# Appendix A. Errors in the sum rules and the Padé lower bound on $C_6$

The Padé bounds on a dynamic polarizability assume that the sum rules supplied to them are the true moments of the oscillator-strength distribution. This appendix locates that assumption in the proof, derives the first-order change of the bound on $C_6$ when the moments carry errors, and evaluates the change for a model of the N₂–N₂ pair.

## A.1 Premises

Atomic units are used. Each of two identical molecules has fixed nuclei and is in a nondegenerate ground state, with excitation energies $E\ge E_0>0$. The orientation-averaged dipole oscillator strength $df\ge0$ includes lines and continuum and is spread over infinitely many energies. Its sum rules are $S(p)=\int E^p\,df$.

With $z=\omega^2$, the mean polarizability at imaginary frequency $i\omega$ is

$$\alpha(z)=\int\frac{df}{E^2+z}=\int\frac{d\mu(x)}{1+zx},\qquad x=\frac1{E^2},\quad d\mu=\frac{df}{E^2}. \tag{A1}$$

For $z<E_0^2$, expansion of the denominator gives the Stieltjes series $\alpha=\sum_k\mu_k(-z)^k$, with moments $\mu_k=\int x^k\,d\mu=S(-2k-2)$. In second order of the nonretarded dipole–dipole coupling, the orientation-averaged dispersion energy at separation $R$ is $-C_6/R^6$, and the Casimir–Polder formula gives

$$C_6=\frac3\pi\int_0^\infty\alpha^2\,d\omega. \tag{A2}$$

## A.2 Where the assumption enters

Fix $z>0$ and choose a real polynomial $\varphi(x)$ of degree at most $n-1$. Define

$$r=1-(1+zx)\varphi,\qquad g=2\varphi-(1+zx)\varphi^2=\frac{1-r^2}{1+zx}.$$

The function $g$ is a polynomial, $g=\sum_{k=0}^{2n-1}h_kx^k$. Integration against $d\mu$ gives

$$\alpha(z)-\sum_{k=0}^{2n-1}h_k\mu_k=\int\frac{r^2}{1+zx}\,d\mu\ge0. \tag{A3}$$

The assumption enters on the left of (A3), where $\int g\,d\mu$ is replaced by a sum over the supplied numbers. The difference is the integral of a square when these numbers are the moments of the same $d\mu$ that defines $\alpha$.

To find the best bound, collect the coefficients of $\varphi$ in a vector $c$. With indices $i,j=0,\dots,n-1$, put $v_i=\mu_i$, $(H_0)_{ij}=\mu_{i+j}$ and $(H_1)_{ij}=\mu_{i+j+1}$. Both Hankel matrices are positive definite, because their quadratic forms are $\int\varphi^2d\mu$ and $\int x\varphi^2d\mu$. With $A=H_0+zH_1$,

$$\sum_kh_k\mu_k=2c^Tv-c^TAc,\qquad \alpha_n(z)\equiv\max_c\sum_kh_k\mu_k=v^TA^{-1}v. \tag{A4}$$

At the maximum, $\int x^ir\,d\mu=0$ for $i<n$. Hence $r$ is proportional to $p_n$, the monic orthogonal polynomial of degree $n$ for $d\mu$, whose zeros $x_j$ are simple and positive. The condition $r=1$ at $x=-1/z$ fixes the factor:

$$r=\frac{(-z)^np_n(x)}{Q(z)},\qquad Q(z)=\prod_{j=1}^n(1+zx_j). \tag{A5}$$

The $n$-point Gauss rule, with nodes $x_j$ and positive weights $w_j$, integrates polynomials of degree up to $2n-1$ without error. Since $r$ vanishes at the nodes, applying the rule to $g$ gives

$$\alpha_n(z)=\sum_{j=1}^n\frac{w_j}{1+zx_j}. \tag{A6}$$

This is the polarizability of $n$ effective oscillators with energies $x_j^{-1/2}$ and strengths $w_j/x_j$. By (A3) and (A5) it differs from $\alpha$ by $O(z^{2n})$, so it is the Padé approximant $[n-1/n]$. Because $0<\alpha_n\le\alpha$, it yields

$$C^{(n)}\equiv\frac3\pi\int_0^\infty\alpha_n^2\,d\omega=\frac32\sum_{i,j=1}^n\frac{w_iw_j}{\sqrt{x_i}+\sqrt{x_j}}\le C_6. \tag{A7}$$

The same argument for the measure $x\,d\mu$, inserted in $\alpha=\mu_0-z\int x\,d\mu/(1+zx)$, gives the upper bound

$$\alpha\le[n/n]=\min_\psi\int\left[(1-x\psi)^2+\frac{x\psi^2}{z}\right]d\mu,$$

where $\psi=z\varphi$. This bound stays above the positive constant $\min_\psi\int(1-x\psi)^2d\mu$, so its integral in (A2) diverges. The finite bound to be examined is therefore (A7).

## A.3 The first correction

Let the supplied moments be

$$\tilde\mu_k=\mu_k+\delta\mu_k=\mu_k(1+\varepsilon_k),\qquad |\varepsilon_k|\le\varepsilon<1,$$

for $k=0,\dots,2n-1$. A tilde marks any quantity built from these data. Call the data *admissible* if $\tilde H_0$ and $\tilde H_1$ are positive definite. By the solution of the truncated Stieltjes moment problem, admissible data are the moments of $n$ positive weights at positive nodes. The formulas for $\tilde\alpha_n$ and $\tilde C^{(n)}$ then keep the forms (A6) and (A7), but the inequality with the true $C_6$ no longer follows.

From here on, $c=A^{-1}v$ and $h_k$ belong to the maximum for the true moments. For a trial vector $c+e$, the quadratic form built from the data is

$$\alpha_n+\sum_kh_k\,\delta\mu_k+2e^T\rho-e^T\tilde Ae,\qquad \rho=\delta v-\delta A\,c.$$

For admissible data its maximum lies at $e=\tilde A^{-1}\rho$, which gives

$$\tilde\alpha_n=\alpha_n+\sum_kh_k\,\delta\mu_k+\rho^T\tilde A^{-1}\rho. \tag{A8}$$

The vector $\rho$ is linear in the errors. The sum is thus the first correction, and the last term is a nonnegative remainder of second order.

The coefficients $h_k$ follow from (A5). Write $Q^2=\sum_{l=0}^{2n}d_lz^l$, where every $d_l$ is positive because the nodes are. Since $p_n(x)=x^nQ(-1/x)$,

$$1-r^2=\frac1{Q^2}\sum_{l=0}^{2n}d_lz^l\left[1-(-zx)^{2n-l}\right].$$

Division by $1+zx$ turns each bracket into a finite geometric series in $-zx$. Collecting the powers of $x$ gives

$$h_k(z)=\frac{(-z)^k}{Q(z)^2}\sum_{l=0}^{2n-1-k}d_lz^l. \tag{A9}$$

Each $h_k$ has the sign $(-1)^k$ for all $z>0$ and falls as $1/z$ at large $z$. The relative sensitivities

$$K_k=\frac{\partial\ln C^{(n)}}{\partial\ln\mu_k}=\frac{6\mu_k}{\pi C^{(n)}}\int_0^\infty\alpha_nh_k\,d\omega \tag{A10}$$

are therefore finite and alternate in sign. Squaring (A8) and integrating gives

$$\tilde C^{(n)}=C^{(n)}\Big(1+\sum_kK_k\varepsilon_k\Big)+\Delta, \tag{A11}$$

$$\Delta=\frac3\pi\int_0^\infty\left[(\tilde\alpha_n-\alpha_n)^2+2\alpha_n\,\rho^T\tilde A^{-1}\rho\right]d\omega\ge0.$$

Two identities constrain the $K_k$. Multiplying all weights by $\lambda$ multiplies each moment by $\lambda$ and $C^{(n)}$ by $\lambda^2$. Multiplying all nodes by $\lambda$ multiplies $\mu_k$ by $\lambda^k$ and, by (A7), $C^{(n)}$ by $\lambda^{-1/2}$. Hence

$$\sum_kK_k=2,\qquad\sum_kkK_k=-\frac12.$$

Errors of the form $\varepsilon_k=\eta_0+\eta_1k$ consequently produce the first-order relative shift $2\eta_0-\eta_1/2$ at every order $n$. For $n=1$ the identities give $K_0=5/2$ and $K_1=-1/2$, in agreement with $C^{(1)}=\tfrac34\mu_0^{5/2}\mu_1^{-1/2}$.

## A.4 Loss and recovery of the bound

The largest first-order shift within the tolerance $\varepsilon$ comes from the alternating errors $\varepsilon_k=(-1)^k\varepsilon$ and equals $\kappa_n\varepsilon$. It fills the relative gap $\gamma_n$ between the bound and $C_6$ at $\varepsilon=\varepsilon_n^*$, where

$$\kappa_n=\sum_k|K_k|,\qquad\gamma_n=\frac{C_6-C^{(n)}}{C^{(n)}},\qquad\varepsilon_n^*=\frac{\gamma_n}{\kappa_n}. \tag{A12}$$

For these errors $\tilde H_0=H_0+\varepsilon DH_0D$ and $\tilde H_1=H_1-\varepsilon DH_1D$, with $D=\mathrm{diag}(1,-1,1,\dots)$. The first matrix is positive definite. The second is positive definite for $\varepsilon<\varepsilon_n^{\rm adm}$, the smallest root $\lambda$ of $\det(H_1-\lambda DH_1D)=0$. Since $\Delta\ge0$, alternating errors with $\varepsilon_n^*<\varepsilon<\varepsilon_n^{\rm adm}$ give positive effective oscillators and yet a value $\tilde C^{(n)}>C_6$.

A valid bound can be recovered from any admissible data of known tolerance. The polynomial that is optimal for the data is a legitimate trial function in (A3), so

$$\alpha\ge\sum_k\tilde h_k\mu_k\ge\tilde\alpha_n-\frac{\varepsilon}{1-\varepsilon}\sum_k|\tilde h_k|\,\tilde\mu_k.$$

The second step uses $|\delta\mu_k|\le\varepsilon\tilde\mu_k/(1-\varepsilon)$. Insert this in $\alpha^2\ge2\tilde\alpha_n\alpha-\tilde\alpha_n^2$ and integrate. Because each $\tilde h_k$ keeps one sign,

$$C_6\ge\tilde C^{(n)}\left(1-\frac{\varepsilon}{1-\varepsilon}\,\tilde\kappa_n\right). \tag{A13}$$

The right side is computed from the data and their tolerance, and no expansion in $\varepsilon$ has been made.

## A.5 Size of the correction for a model of N₂–N₂

Represent each molecule by $N$ = 14 electrons with the assumed distribution

$$\frac{df}{dE}=\frac{4NE_0}{\pi}\,\frac{\sqrt{E^2-E_0^2}}{E^3},\qquad E\ge E_0,$$

and an assumed threshold $E_0$ = 0.55 hartree. The distribution obeys the Thomas–Reiche–Kuhn sum rule $S(0)=N$. All numbers below are properties of this model.

In the variable $t=E_0^2x$, the measure is $d\mu=(8\mu_0/\pi)\sqrt{t(1-t)}\,dt$ on $0\le t\le1$. The static polarizability is $\mu_0=N/(4E_0^2)$ = 11.6 $a_0^3$. The moments are beta integrals, and their series sums to a closed form that continues to all $z>0$:

$$\mu_k=\frac{\mu_0}{(2E_0)^{2k}}\,\frac{(2k+2)!}{(k+1)!\,(k+2)!},\qquad\alpha=\frac{N}{\left(E_0+\sqrt{E_0^2+\omega^2}\right)^2}.$$

The substitution $\omega=2E_0s/(1-s^2)$ makes $\alpha=\mu_0(1-s^2)^2$, so that

$$C_6=\frac{6\mu_0^2E_0}{\pi}\int_0^1(1+s^2)(1-s^2)^2\,ds=\frac{8N^2}{35\pi E_0^3}.$$

Its value is 85.71, in the unit $E_ha_0^6$ used for all dispersion coefficients below.

The orthogonal polynomials of this measure are the Chebyshev polynomials $U_n(2t-1)$, with Gauss nodes and weights

$$t_j=\cos^2\frac{j\pi}{2n+2},\qquad w_j=\frac{2\mu_0}{n+1}\sin^2\frac{j\pi}{n+1}.$$

With $y=z/E_0^2$, the first three approximants are $\alpha_n=\mu_0Q_{n-1}/Q_n$, where $Q_0=1$ and

$$Q_1=1+\frac y2,\qquad Q_2=1+y+\frac{3y^2}{16},\qquad Q_3=1+\frac{3y}2+\frac{5y^2}8+\frac{y^3}{16}.$$

The parameters $N$ and $E_0$ cancel from (A10) and (A12), so the relative quantities are fixed by the assumed shape of the distribution. Integration of (A10) gives these sensitivities:

| $n$ | $K_0$ | $K_1$ | $K_2$ | $K_3$ | $K_4$ | $K_5$ |
|---|---|---|---|---|---|---|
| 1 | 2.50 | −0.500 | | | | |
| 2 | 2.98 | −1.86 | 1.28 | −0.399 | | |
| 3 | 3.27 | −3.56 | 5.63 | −6.08 | 3.66 | −0.924 |

The corresponding bounds, gaps and tolerances are:

| $n$ | $C^{(n)}$ | $\gamma_n$ (%) | $\kappa_n$ | $\varepsilon_n^*$ (%) | $\varepsilon_n^{\rm adm}$ (%) |
|---|---|---|---|---|---|
| 1 | 78.10 | 9.75 | 3 | 3.25 | 100 |
| 2 | 83.98 | 2.07 | 6.53 | 0.317 | 2.83 |
| 3 | 85.11 | 0.708 | 23.1 | 0.0306 | 0.105 |

At each of the three orders $\varepsilon_n^*<\varepsilon_n^{\rm adm}$, so there are admissible data that violate the bound. Now take an assumed tolerance $\varepsilon$ = 0.5% on every moment.

**One oscillator.** The largest first-order shift is 1.50%, which is smaller than the gap. Since $\tilde C^{(1)}$ rises with $\tilde\mu_0$ and falls with $\tilde\mu_1$, its maximum within the tolerance is attained for alternating errors. That maximum, 79.27, lies below $C_6$, and the bound survives.

**Two oscillators.** Alternating errors give a first-order shift of 3.26%, or 2.74 $E_ha_0^6$, which exceeds the gap of 2.07%. The data are admissible. Rebuilding the approximant from the four altered moments gives $\tilde C^{(2)}$ = 86.97, which is 1.46% above $C_6$. The remainder $\Delta$ is 0.30% of $C^{(2)}$, smaller than the first correction. With $\tilde\kappa_2$ = 7.54, the recovered bound (A13) is $C_6\ge$ 83.67, which still improves on the error-free one-oscillator bound.

The two-oscillator value climbs through the true $C_6$ as the alternating error $\varepsilon$ grows, while the looser one-oscillator value stays below it over the whole range of the figure, drawn for $N$ = 14 and $E_0$ = 0.55 hartree. The first-order line $C^{(2)}(1+\kappa_2\varepsilon)$ reaches $C_6$ at $\varepsilon_2^*$ = 0.317%. The full $\tilde C^{(2)}$ lies above that line by the remainder $\Delta$ and so crosses slightly earlier.

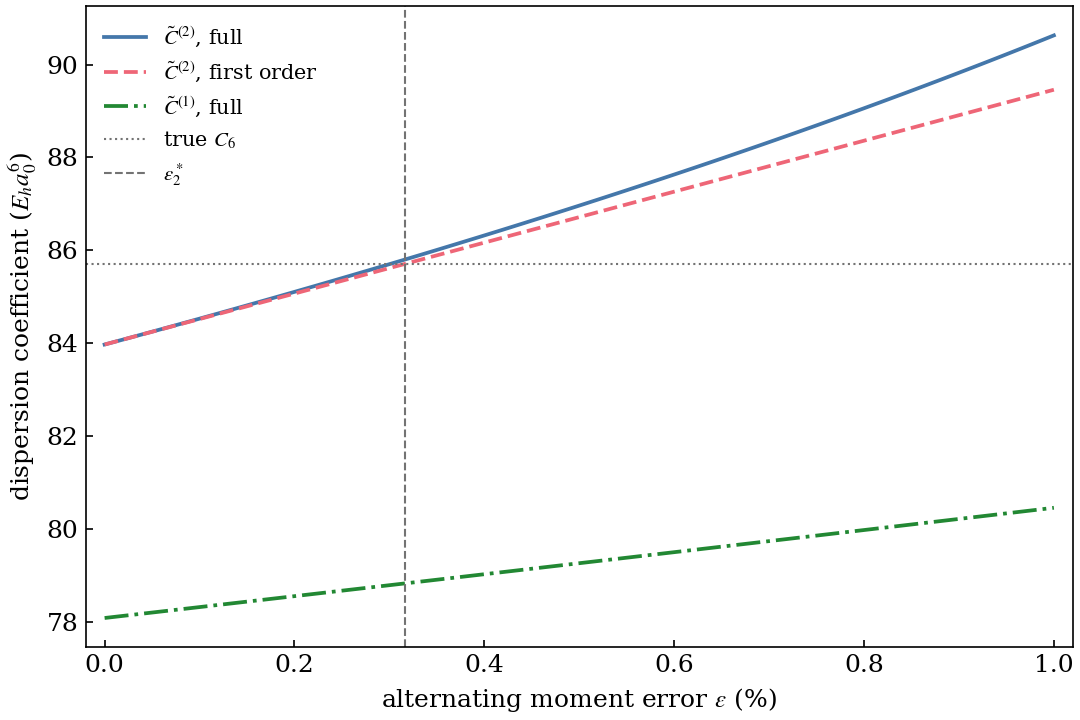

**Three oscillators.** The tolerance exceeds $\varepsilon_3^{\rm adm}$. For alternating errors $\tilde H_1$ then has a negative eigenvalue, and the six data are the moments of no positive distribution on $x\ge0$. A common factor $1+\varepsilon$ on all moments leaves the data admissible but raises $C^{(3)}$ by 1.00%, which also exceeds the gap.

In this model, going from one oscillator to three narrows the gap by a factor of 13.8, while the moment error at which the first correction fills that gap falls by a factor of 106, to 0.0306%.